Overlay tolerance for the simultaneous success of N placed dies

When N dies are placed on a wafer and each has to land within a distance d of its target, the die with the largest error decides the outcome. We derive the tolerance d that all N dies meet with a prescribed probability Y. At each prompt marked "Predict", work out your own answer before reading on.

Premises and conventions

Number the dies i = 1, …, N. The placement error of die i is the vector (xᵢ, yᵢ) from its target to the position where it lands, taken along two perpendicular axes in the wafer plane. Its radial error is rᵢ = √(xᵢ² + yᵢ²). The symbol ln denotes the natural logarithm.

P1. Each die is rigid and is placed directly on the wafer without rotation, so all points of the die share one error vector.

P2. The components xᵢ and yᵢ are independent Gaussian variables, each with mean zero and the same standard deviation σ > 0. Thus σ describes one axis of the error of the die relative to the wafer.

P3. The errors of different dies are mutually independent, and σ is the same for every die.

P4. A die passes if rᵢ ≤ d, where d > 0 is the radial tolerance. The yield Y is the probability that all N dies pass, and a required yield lies in the range 0 < Y < 1.

Step 1. The density of one error vector

Consider one die and drop its index. By P2 the probability density of x is

g(x) = exp(−x²/(2σ²)) / (σ√(2π)),   (1)

and y has the same density.

Predict: how do the two densities combine, and does the result favor any direction in the wafer plane?

The joint density of independent variables is the product of their separate densities. Multiplying the exponentials adds their exponents:

f(x, y) = g(x) g(y) = exp(−(x² + y²)/(2σ²)) / (2πσ²).   (2)

The coordinates enter through the combination x² + y² = r², so all directions are equally likely. This symmetry matches that of the pass region in P4, which is a disc of radius d centered on the target.

Step 2. The probability that one die passes

The pass probability p is the integral of f over that disc.

Predict: f is largest at r = 0. Is zero also the most probable value of the radial error? Think about the area of a thin ring before you answer.

Put x = r cos θ and y = r sin θ. The Jacobian of this change of variables is r, so a thin ring of radius r has an area of 2πr times its width. Since f does not depend on θ, the angular integral gives a factor 2π, and the density of the radial error is

w(r) = (r/σ²) exp(−r²/(2σ²)),   r ≥ 0.   (3)

This is the Rayleigh density. It vanishes at r = 0, where the ring has no area. Its derivative is proportional to 1 − r²/σ², so its maximum lies at r = σ.

To integrate w from 0 to d, substitute u = r²/(2σ²). The differential of u is r/σ² times that of r, which absorbs the prefactor in (3). What remains is the integral of exp(−u) from 0 to d²/(2σ²):

p = 1 − exp(−d²/(2σ²)).   (4)

The probability that the die fails is therefore

q = 1 − p = exp(−d²/(2σ²)).   (5)

As d grows from zero to infinity, p rises from 0 to 1, which confirms that w is normalized.

Step 3. The probability that all N dies pass

Predict: each die passes with probability p. What is the probability that all of them pass, and which premise do you need?

By P3 the N events "die i passes" are independent and have the same probability. The probability that they occur together is the product of N equal factors:

Y = pᴺ = [1 − exp(−d²/(2σ²))]ᴺ.   (6)

All dies pass if and only if the largest of the N radial errors is at most d. Equation (6) is thus also the cumulative distribution of the largest error.

The yield Y has to be distinguished from the expected fraction of good dies. Each die contributes q to the expected number of failures, so that number is Nq, and the expected fraction of good dies is p whatever the value of N. The yield pᴺ, in contrast, falls with every added die.

Step 4. Solving for the tolerance

Predict: if the whole set has to succeed with probability Y, what failure probability can a single die be allowed?

Taking the Nth root of (6) gives p = Y^(1/N), so the allowed failure probability is

q = 1 − Y^(1/N).   (7)

Equate this with (5) and take the logarithm of both sides:

−d²/(2σ²) = ln(1 − Y^(1/N)).

The argument of the logarithm lies between 0 and 1, so both sides are negative. Multiplying by −2σ² and taking the positive square root gives

d = σ √(−2 ln(1 − Y^(1/N))).   (8)

Because (6) increases strictly with d, this is the smallest tolerance that achieves the required yield. It holds under P1 to P4 for every N ≥ 1.

Step 5. A short form for large N

To display the dependence on N, define

L = ln(1/Y),   ε = L/N.

Both are positive. Since Y = exp(−L), we have Y^(1/N) = exp(−ε), and (7) becomes

q = 1 − exp(−ε).   (9)

Predict: what does q become when ε is small, and what does L then count?

The exponential series gives q = ε − ε²/2 + …, whose leading term is L/N. The expected number of failures Nq therefore tends to L as N grows at fixed Y. The yield requirement sets a total allowance of L expected failures, which the N dies share equally.

Replace q by ε in (5), and call the resulting tolerance d₀. Then d₀²/(2σ²) = ln(1/ε), or

d₀ = σ √(2 ln(N/L)) = σ √(2 ln(N / ln(1/Y))).   (10)

This expression is real and positive for ε < 1, that is, for N > ln(1/Y). We take this condition as a further premise wherever d₀ appears.

Step 6. The error of the short form

Predict: is d₀ larger or smaller than d? Decide first whether replacing q by ε allows each die more failures or fewer.

From (8) and (9), d² = −2σ² ln(1 − exp(−ε)), while d₀² = −2σ² ln ε. Subtracting gives

d² − d₀² = 2σ² ln[ε / (1 − exp(−ε))].   (11)

We bound the denominator from both sides. First, 1 − exp(−ε) is the integral of exp(−u) from 0 to ε. The integrand is below 1 for u > 0, so the integral is less than ε. Second, factoring out exp(−ε/2) gives

1 − exp(−ε) = 2 exp(−ε/2) sinh(ε/2).

For u > 0 the series of sinh u consists of u followed by positive terms, so sinh(ε/2) > ε/2. Together these two facts give

ε exp(−ε/2) < 1 − exp(−ε) < ε.

The ratio inside the logarithm of (11) thus lies between 1 and exp(ε/2), and its logarithm lies between 0 and ε/2. Hence

0 < d² − d₀² < σ²ε.   (12)

The short form allows each die too many failures and underestimates the tolerance. To find by how much, write d − d₀ = (d² − d₀²)/(d + d₀) and use d + d₀ > 2d₀. This gives d − d₀ < σ²ε/(2d₀). Dividing by d₀ and inserting d₀² = 2σ² ln(1/ε), we obtain

0 < (d − d₀)/d₀ < ε / (4 ln(1/ε)).   (13)

The bound tends to zero with ε = ln(1/Y)/N. The short form therefore becomes accurate for large N at fixed Y, and also for Y close to 1 at fixed N, even for a single die.

Step 7. How the tolerance scales

Predict: if the number of dies is multiplied by a factor k > 1 at the same yield, does the tolerance grow by k, by √k, or in some other way?

In (10) the factor k stands inside the logarithm, and ln(kN/L) = ln(N/L) + ln k. Therefore

d₀²(kN) = d₀²(N) + 2σ² ln k.   (14)

Each multiplication of the die count by k adds the same amount to the square of d₀. Doubling d₀ requires N/L to be raised to its fourth power.

The dependence on σ, by (8), is a direct proportionality. If the tolerance d is fixed in advance, the yield requirement is met when

σ ≤ d / √(−2 ln(1 − Y^(1/N))).   (15)

Numerical illustration

One die is placed directly on a wafer under premises P1 to P4, with σ = 100 nm on each axis. The required probability of success is Y = 0.99, so L = 0.01005.

Predict: is a radial tolerance of 3σ enough for this die?

By (5), the failure probability at d = 3σ is exp(−9/2), or 1.11 %. This exceeds the allowed 1.0 %, so the tolerance has to be larger than 3σ. With N = 1, equation (8) gives

d = σ √(−2 ln(1 − Y)) = 303.49 nm.

The short form (10) gives d₀ = 303.32 nm. The relative difference (d − d₀)/d₀ is 0.05456 %, below the bound of 0.05462 % from (13).

Now let the same placement be repeated independently at N = 1000 sites on the wafer.

Predict: what yield remains if the single-die tolerance is kept, and does the tolerance have to double to restore Y = 0.99?

With the tolerance kept at 303.5 nm, the expected number of failing dies is 10, and by (6) the probability that all pass is 4.32 × 10⁻⁵. To restore the required yield, (7) allows each die a failure probability of 1.01 × 10⁻⁵. Equation (8) then gives

d = 479.7 nm,

and by (13) the short form agrees with this to a relative difference of less than 2.19 × 10⁻⁷.

The tolerance grows by a factor of 1.58, which is less than a doubling. If it has to stay at 303.5 nm, equation (15) shows that all 1000 dies pass with a probability of at least 0.99 when the standard deviation on each axis is reduced from 100 nm to 63.2 nm or less.

The plot below shows the tolerance d from (8) and its short form d₀ from (10) against N on a logarithmic axis, with σ = 100 nm, for Y = 0.99 and for a lower yield of 0.5. At Y = 0.99 the two cannot be told apart, and the tolerance reaches twice its single-die value only at about N = 1.0 × 10⁶. At the lower yield the short form falls visibly below d for a few dies and approaches it as N grows.

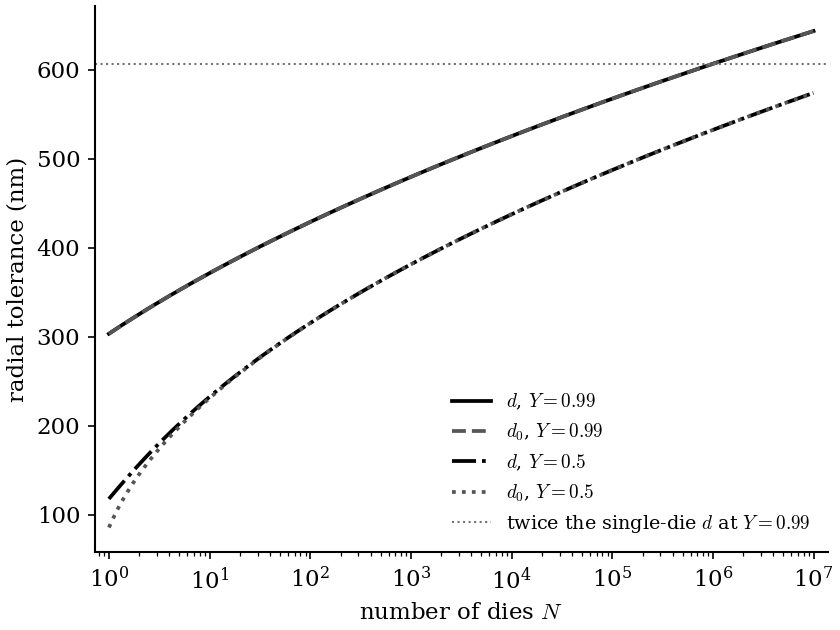

